# The RISM equation and the site–site compressibility relation

The reference interaction site model (RISM) equation relates the pair correlations between the sites (atoms) of rigid molecules to a matrix of site–site direct correlation functions. Its long-wavelength limit gives the isothermal compressibility of the liquid.

## Premises and notation

**P1. The fluid.** The fluid is classical, homogeneous and isotropic, and consists of identical rigid molecules. Each has $m$ labelled sites $a,b,\dots$ at distinct positions, separated by fixed distances $L_{ab}$. Site $a$ of molecule $i$ lies at $\mathbf r_i^a=\mathbf R_i+\mathbf l_a(\Omega_i)$, where $\mathbf R_i$ is a reference point and $\Omega_i$ the orientation. Averages are grand canonical, at temperature $T$ and chemical potential $\mu$, in a periodic volume $V\to\infty$. The density $\rho=\langle N\rangle/V$ counts molecules, so it is also the density of each labelled site.

**P2. Short-ranged correlations.** The density of pairs of different molecules is $\rho^2[1+H(\mathbf R,\Omega_1,\Omega_2)]$, with $\mathbf R=\mathbf R_2-\mathbf R_1$ and orientational integrals normalised to one. The function $H$ is absolutely integrable over separation and orientations, and the limit $V\to\infty$ may be taken under this integral.

**P3. Stability.** The isothermal compressibility $\chi_T=\rho^{-1}(\partial\rho/\partial p)_T$, with $p$ the pressure, is finite and positive. The structure-factor matrix defined below is positive definite for every $k>0$.

The density of pairs formed by a site $a$ and a site $b$ of *different* molecules, a distance $r$ apart, is written $\rho^2[1+h_{ab}(r)]$. Fourier transforms carry a hat:

$$\hat f(k)=\int f(r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r=4\pi\int_0^\infty r^2f(r)\,\frac{\sin kr}{kr}\,dr .$$

Correlations within *one* molecule are described by $w_{aa}=\delta(\mathbf r)$ and, for $a\ne b$, by the normalised shell $w_{ab}=\delta(r-L_{ab})/(4\pi L_{ab}^2)$. Their transforms are

$$\hat w_{aa}=1,\qquad \hat w_{ab}(k)=\frac{\sin kL_{ab}}{kL_{ab}} .\tag{1}$$

With $n_a(\mathbf k)=\sum_i e^{-i\mathbf k\cdot\mathbf r_i^a}$ and $\delta n_a=n_a-\langle n_a\rangle$, the site–site structure factors are $S_{ab}(k)=\langle\delta n_a^*\,\delta n_b\rangle/\langle N\rangle$.

The symbols $\mathbf w$, $\mathbf h$, $\mathbf c$ and $\mathbf S$ denote the $m\times m$ matrices with elements $\hat w_{ab}$, $\hat h_{ab}$, $\hat c_{ab}$ and $S_{ab}$. The unit matrix is $\mathbf I$, and $\mathbf J$ is the matrix whose elements are all one. The elements of $\mathbf w$ and $\mathbf S$ are dimensionless, and those of $\mathbf h$ and $\mathbf c$ are volumes.

## Statement

Under P1–P3 the following results hold.

**A. RISM equation.** For each $k>0$ there is a unique matrix $\mathbf c$, the matrix of site–site direct correlation functions, such that

$$\mathbf h=\mathbf w\mathbf c\mathbf w+\rho\,\mathbf w\mathbf c\mathbf h .\tag{2}$$

The solution of this equation for $\mathbf h$ is

$$\mathbf h=(\mathbf I-\rho\,\mathbf w\mathbf c)^{-1}\,\mathbf w\mathbf c\mathbf w .\tag{3}$$

**B. Chain sum.** Where all eigenvalues of $\rho\,\mathbf w\mathbf c$ have modulus below one, $\mathbf h$ is the sum of all chains of alternating $w$ and $c$ bonds:

$$\mathbf h=\mathbf w\mathbf c\mathbf w+\rho\,\mathbf w\mathbf c\mathbf w\mathbf c\mathbf w+\dots=\sum_{n=1}^\infty\rho^{\,n-1}(\mathbf w\mathbf c)^n\,\mathbf w .\tag{4}$$

**C. Homonuclear diatomic.** For two equivalent sites a distance $L$ apart, all four $\hat h_{ab}$ equal one function $\hat h$, all four $\hat c_{ab}$ equal one function $\hat c$, and

$$\hat h=\frac{W^2\hat c}{1-2\rho W\hat c},\qquad W=1+\frac{\sin kL}{kL} .\tag{5}$$

**D. Compressibility from $h$.** All $\hat h_{ab}(0)$ have the same value $h_0$, and

$$S_0\equiv\rho k_BT\chi_T=1+\rho\,\hat h_{ab}(0)\quad\text{for every pair }a,b .\tag{6}$$

**E. Compressibility from $c$.** If every $\hat c_{ab}(k)$ has a finite limit $\hat c_{ab}(0)$ as $k\to0$, then

$$\rho k_BT\chi_T=\frac{1}{1-\rho\sum_{a,b}\hat c_{ab}(0)} .\tag{7}$$

A homonuclear diatomic meets this condition by virtue of P1–P3, and the sum is then $4\hat c(0)$.

## Proof

### The structure factor

The product $n_a^*n_b$ is a double sum over molecules,

$$n_a^*n_b=\sum_{i,j}e^{-i\mathbf k\cdot(\mathbf r_j^b-\mathbf r_i^a)} .$$

In a term with $i=j$ the vector between the sites has length $L_{ab}$ and, by isotropy, a uniformly distributed direction. With $t$ the cosine of its angle to $\mathbf k$, the average of the term is

$$\frac12\int_{-1}^{1}e^{-ikL_{ab}t}\,dt=\frac{\sin kL_{ab}}{kL_{ab}} .$$

These terms therefore contribute $\langle N\rangle\hat w_{ab}$.

The terms with $i\ne j$ are averaged with the pair density $\rho^2[1+h_{ab}]$. Its constant part gives $\langle n_a\rangle^*\langle n_b\rangle$, which is removed on passing from $n$ to $\delta n$. The remainder gives $V\rho^2\hat h_{ab}$. Division by $\langle N\rangle=\rho V$ yields

$$\mathbf S=\mathbf w+\rho\,\mathbf h .\tag{8}$$

Exchange of the two molecules, together with isotropy, gives $h_{ab}(r)=h_{ba}(r)$. All three matrices in (8) are thus real and symmetric.

### The matrix w is invertible for k > 0

For a real vector with components $v_a$, the orientational average just performed shows that

$$\sum_{a,b}v_a\hat w_{ab}v_b=\Big\langle\Big|\sum_a v_a\,e^{-i\mathbf k\cdot\mathbf l_a}\Big|^2\Big\rangle ,$$

where the molecule may be held fixed and the average taken over the directions of $\mathbf k$. The right side is non-negative. If it is zero, the inner sum vanishes for every direction.

Suppose that this happens for a nonzero vector. Since the sites are distinct, there are orthonormal vectors $\mathbf e_1,\mathbf e_2$ for which the projections $\mathbf e_2\cdot\mathbf l_a$ all differ. Put $\mathbf k=k(\mathbf e_1\cos\theta+\mathbf e_2\sin\theta)$. The inner sum is an entire function of $\theta$ that vanishes on the real axis, so by the identity theorem it also vanishes at $\theta=iy$ for real $y$.

There its terms have the moduli $|v_a|\exp(k\,\mathbf e_2\cdot\mathbf l_a\sinh y)$. As $y\to\infty$, the nonzero term with the largest projection outgrows all the others, and the sum cannot vanish. This contradiction proves that $\mathbf w$ is positive definite, and hence invertible, for $k>0$.

### The RISM equation (A)

By P3 the matrix $\mathbf S$ is invertible too. We may therefore define the symmetric matrix $\mathbf c$ by

$$\rho\,\mathbf c=\mathbf w^{-1}-\mathbf S^{-1} .\tag{9}$$

Multiply by $\mathbf w$ on the left and by $\mathbf S$ on the right, and use (8):

$$\rho\,\mathbf w\mathbf c\,\mathbf S=\mathbf S-\mathbf w=\rho\,\mathbf h .\tag{10}$$

Dividing by $\rho$ and inserting $\mathbf S=\mathbf w+\rho\mathbf h$ on the left gives (2). Each step can be reversed, so any matrix that satisfies (2) is the one defined by (9). This proves uniqueness.

Equation (2) can be arranged as $(\mathbf I-\rho\mathbf w\mathbf c)\mathbf h=\mathbf w\mathbf c\mathbf w$. By (9), $\mathbf I-\rho\mathbf w\mathbf c=\mathbf w\mathbf S^{-1}$, which is a product of invertible matrices. Multiplication by its inverse gives (3).

The meaning of $\mathbf c$ follows from the response to weak external potentials $u_a(\mathbf r)$ acting on the sites. Expanding the Boltzmann weight to first order expresses the change of the site densities through their covariance:

$$\delta\hat{\boldsymbol\rho}=-\frac{\rho}{k_BT}\,\mathbf S\,\hat{\mathbf u} .$$

Non-interacting molecules of the same density have $\mathbf h=0$ and $\mathbf S=\mathbf w$. Let $\hat{\mathbf u}^{\rm id}$ be the potentials that produce the same density change in that ideal gas. Inverting both response relations and subtracting gives, by (9),

$$\frac{\hat{\mathbf u}-\hat{\mathbf u}^{\rm id}}{k_BT}=\mathbf c\;\delta\hat{\boldsymbol\rho} .$$

Thus $\mathbf c$ measures the part of the inverse response that is caused by the forces between molecules. Since (2) defines $\mathbf c$, a calculation of $\mathbf h$ needs a further input: either a second relation between the two (a closure) or a model of $\mathbf c$.

### The chain sum (B)

Substitute (2) repeatedly into its own right side. After $M$ terms have been generated,

$$\mathbf h=\sum_{n=1}^{M}\rho^{\,n-1}(\mathbf w\mathbf c)^n\,\mathbf w+(\rho\,\mathbf w\mathbf c)^M\,\mathbf h .$$

If all eigenvalues of $\rho\mathbf w\mathbf c$ have modulus below one, its powers tend to zero. The remainder then disappears as $M\to\infty$, which proves (4).

A product of transforms is a convolution in space, and a matrix product is a sum over site labels. The $n$th term is therefore a chain that starts at site $a$, moves within the first molecule along a $w$ bond, crosses to another molecule along a $c$ bond, and continues alternately until it ends at site $b$. The diagonal elements of $w$ allow it to enter and leave a molecule at the same site. It contains $n$ bonds $c$, $n+1$ bonds $w$, and one factor $\rho$ for each of its $n-1$ intermediate molecules.

Conversely, every chain but the shortest consists of the link $\rho\mathbf w\mathbf c$ followed by another chain, so summing the chains returns (2). Equations (2) and (3) were derived without the series and remain valid where it diverges.

### The homonuclear diatomic (C)

Interchanging the labels of two equivalent sites on either molecule leaves the energy unchanged. All four $h_{ab}$ are therefore equal, and

$$\mathbf h=\hat h\,\mathbf J,\qquad \mathbf w=\begin{pmatrix}1&W-1\\W-1&1\end{pmatrix}.$$

The vectors $\mathbf e_\pm=(1,\pm1)^{\mathsf T}/\sqrt2$ are eigenvectors of $\mathbf J$, $\mathbf w$ and $\mathbf S$, with these eigenvalues:

| Matrix | on $\mathbf e_+$ | on $\mathbf e_-$ |
|---|---|---|
| $\mathbf J$ | $2$ | $0$ |
| $\mathbf w$ | $W$ | $2-W$ |
| $\mathbf S$ | $W+2\rho\hat h$ | $2-W$ |

Because $|\sin kL|<kL$, we have $0<W<2$ for $k>0$. On $\mathbf e_-$ the two inverses in (9) cancel. Hence $\mathbf c$ is a multiple of the projector on $\mathbf e_+$, which is $\mathbf J/2$, and we may write $\mathbf c=\hat c\,\mathbf J$. On $\mathbf e_+$, equation (9) reads

$$2\rho\hat c=\frac1W-\frac1{W+2\rho\hat h},\qquad\text{so that}\qquad \hat c=\frac{\hat h}{W(W+2\rho\hat h)} .\tag{11}$$

With $\mathbf w\mathbf J=\mathbf J\mathbf w=W\mathbf J$ and $\mathbf J^2=2\mathbf J$, equation (2) reduces to

$$\hat h=W^2\hat c+2\rho W\hat c\,\hat h ,$$

whose solution is (5). The chain sum becomes a geometric series with first term $W^2\hat c$ and ratio $2\rho W\hat c$. The structure factor per atom is

$$S_+\equiv\frac12\sum_{a,b}S_{ab}=W+2\rho\hat h=\frac{W}{1-2\rho W\hat c} .\tag{12}$$

The matrix $\mathbf S$ is consequently positive definite at a given $k>0$ when $1-2\rho W\hat c>0$ there.

### Zero wave number (D)

The vector from site $a$ of molecule 1 to site $b$ of molecule 2 is $\mathbf R+\mathbf l_b(\Omega_2)-\mathbf l_a(\Omega_1)$. In terms of the molecular function $H$,

$$\hat h_{ab}(k)=\int d\Omega_1\,d\Omega_2\,d^3R\;H(\mathbf R,\Omega_1,\Omega_2)\,e^{-i\mathbf k\cdot[\mathbf R+\mathbf l_b(\Omega_2)-\mathbf l_a(\Omega_1)]} .$$

By P2 and dominated convergence, the limit $k\to0$ may be taken inside the integral. The phase factor, which carries all the dependence on $a$ and $b$, tends to one. Every element therefore tends to the same number,

$$h_0=\int d\Omega_1\,d\Omega_2\,d^3R\;H .$$

Integrating the pair density over the coordinates of both molecules counts the ordered pairs, whose mean number is $\langle N(N-1)\rangle$. Subtracting $\rho^2V^2=\langle N\rangle^2$ gives

$$V\rho^2h_0=\langle N^2\rangle-\langle N\rangle-\langle N\rangle^2,\qquad\text{or}\qquad 1+\rho h_0=\frac{\langle N^2\rangle-\langle N\rangle^2}{\langle N\rangle} .$$

The grand canonical weight contains $N$ through the factor $e^{\mu N/k_BT}$. Differentiating the mean of $N$ with respect to $\mu$ therefore gives

$$\langle N^2\rangle-\langle N\rangle^2=k_BT\,V\left(\frac{\partial\rho}{\partial\mu}\right)_T .$$

At constant temperature the Gibbs–Duhem relation is $dp=\rho\,d\mu$, so $(\partial\rho/\partial\mu)_T=\rho\,(\partial\rho/\partial p)_T=\rho^2\chi_T$. The variance is thus $\langle N\rangle\rho k_BT\chi_T$, which proves (6).

### The compressibility in terms of c (E)

As $k\to0$, equation (1) gives $\mathbf w\to\mathbf J$, and (6) and (8) give $\mathbf S\to S_0\mathbf J$. For $m\ge2$ these limits are singular matrices, so we use (10), which contains no inverse, in the form $\mathbf S=\mathbf w+\rho\mathbf w\mathbf c\mathbf S$. If $\mathbf c$ has a finite limit, the limit of the product is the product of the limits:

$$S_0\,\mathbf J=\mathbf J+\rho S_0\,\mathbf J\,\mathbf c(0)\,\mathbf J .$$

Every element of $\mathbf J\mathbf c(0)\mathbf J$ equals $C=\sum_{a,b}\hat c_{ab}(0)$. The $m^2$ equations thus collapse into the single equation $S_0(1-\rho C)=1$, which is (7).

For the homonuclear diatomic, $W\to2$ and $W+2\rho\hat h\to2S_0>0$. Equation (11) then has the finite limit $\hat c(0)=h_0/(4S_0)$, so the condition of E is met, and

$$h_0=\frac{4\hat c(0)}{1-4\rho\hat c(0)},\qquad \rho k_BT\chi_T=\frac1{1-4\rho\hat c(0)},\qquad S_+(0)=2S_0 .\tag{13}$$

The ratio of the geometric series at $k=0$ is $4\rho\hat c(0)=1-1/S_0$. The chain sum there converges for $S_0>1/2$ and diverges otherwise.

### Extension to a diatomic with unlike sites

For unlike sites, $\mathbf c$ need not have a finite limit. Assume that the $h_{ab}(r)$ have absolutely convergent second moments, so that $S_{ab}=S_0+O(k^2)$. In the basis $\mathbf e_\pm$ the matrix $\mathbf w$ is still diagonal, with $2-W=k^2L^2/6+O(k^4)$, while

$$S_{++}=2S_0+O(k^2),\qquad S_{+-}=\tau k^2+o(k^2),\qquad S_{--}=\sigma k^2+o(k^2) .$$

Here $\tau$ and $\sigma$ are constants, and we assume $\sigma>0$. Inversion of the $2\times2$ matrix gives

$$(\mathbf S^{-1})_{++}=\frac1{S_{++}-S_{+-}^2/S_{--}}\to\frac1{2S_0},\qquad k^2(\mathbf S^{-1})_{--}=\frac{k^2}{S_{--}-S_{+-}^2/S_{++}}\to\frac1\sigma .$$

By (9), $\rho k^2\hat c_{--}\to6/L^2-1/\sigma$. The individual $\hat c_{ab}$ therefore diverge as $k^{-2}$ unless $\sigma=L^2/6$. Their sum equals $2\hat c_{++}$ and does not contain this divergent part:

$$\rho\sum_{a,b}\hat c_{ab}(k)\to2\left(\frac12-\frac1{2S_0}\right)=1-\frac1{S_0} .$$

Equation (7) thus holds for such a diatomic as well, provided that the sum is formed before the limit is taken.

## Numerical illustration: a model of liquid N₂ at 77 K

Represent liquid nitrogen at $T$ = 77 K by rigid homonuclear diatomics with an assumed bond length $L$ = 0.11 nm and an assumed density $\rho$ = 17 nm⁻³. For the direct correlation function assume the linear form

$$c(r)=-A+B\,\frac rd\quad(r<d),\qquad c(r)=0\quad(r>d),$$

with the assumed parameters $d$ = 0.33 nm, $A$ = 4 and $B$ = 3. All the values below are results of this model and not data for nitrogen.

Write $c=-(A-B)-B(1-r/d)$ inside the range $d$ and put $x=kd$. Integration by parts gives

$$\hat c(k)=-4\pi d^3\left[(A-B)\,\frac{\sin x-x\cos x}{x^3}+B\,\frac{2-2\cos x-x\sin x}{x^4}\right].$$

The two fractions tend to $1/3$ and $1/12$ as $x\to0$, so

$$\hat c(0)=-4\pi d^3\left(\frac A3-\frac B4\right).$$

Numerical minimisation shows that the denominator $1-2\rho W\hat c$ has its lowest value, 0.448, at $k$ = 18.8 nm⁻¹. This value is positive, so the model satisfies the condition on $\mathbf S$ in P3. Equations (5) and (12) give:

| $kd$ | $k$ (nm⁻¹) | $W$ | $\rho\hat c$ | $\rho\hat h$ | $S_+$ |
|---|---|---|---|---|---|
| 0 | 0 | 2 | −4.48 | −0.947 | 0.106 |
| 2 | 6.06 | 1.93 | −3.13 | −0.890 | 0.147 |
| 4 | 12.1 | 1.73 | −0.793 | −0.633 | 0.462 |
| 6 | 18.2 | 1.45 | 0.183 | 0.833 | 3.12 |
| 9 | 27.3 | 1.05 | −0.0911 | −0.0839 | 0.879 |
| 12 | 36.4 | 0.811 | 0.0399 | 0.0280 | 0.867 |

At the minimum of the denominator the ratio of successive chains is $2\rho W\hat c$ = 0.552, and the series (4) converges. At $k=0$, where $\hat c(0)$ = −0.263 nm³, the ratio is $4\rho\hat c(0)$ = −17.9. The series diverges there, and the closed form (13) is required.

That form gives $h_0$ = −0.0557 nm³ for each of the four site pairs, and $1+\rho h_0=1/[1-4\rho\hat c(0)]$ = 0.0529. The variance of the number of molecules is this fraction of its value in an ideal gas of the same density. With $\rho k_BT$ = 18.1 MPa, the isothermal compressibility of the model liquid is $\chi_T$ = 2.93 × 10⁻⁹ Pa⁻¹.

The structure factor per atom $S_+$ of (12) is plotted against $k$ for this model, at $\rho$ = 17 nm⁻³ and $L$ = 0.11 nm, together with its form $W$ for non-interacting molecules. As $k\to0$, where $W$ tends to 2, the correlations between molecules reduce $S_+$ to the compressibility limit $2\rho k_BT\chi_T$ = 0.106. The main peak lies close to the minimum of the denominator at $k$ = 18.8 nm⁻¹, and at larger $k$ the curve oscillates about $W$ with decreasing amplitude.

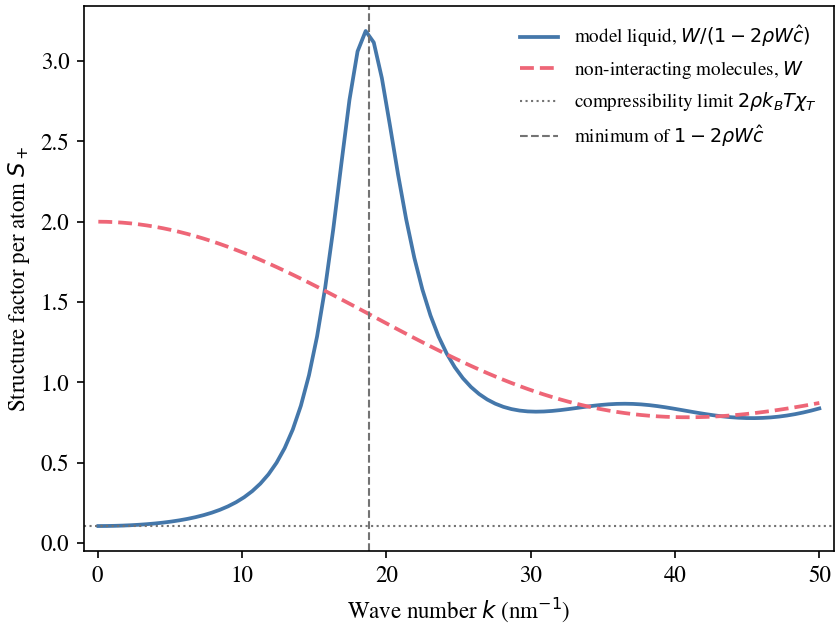

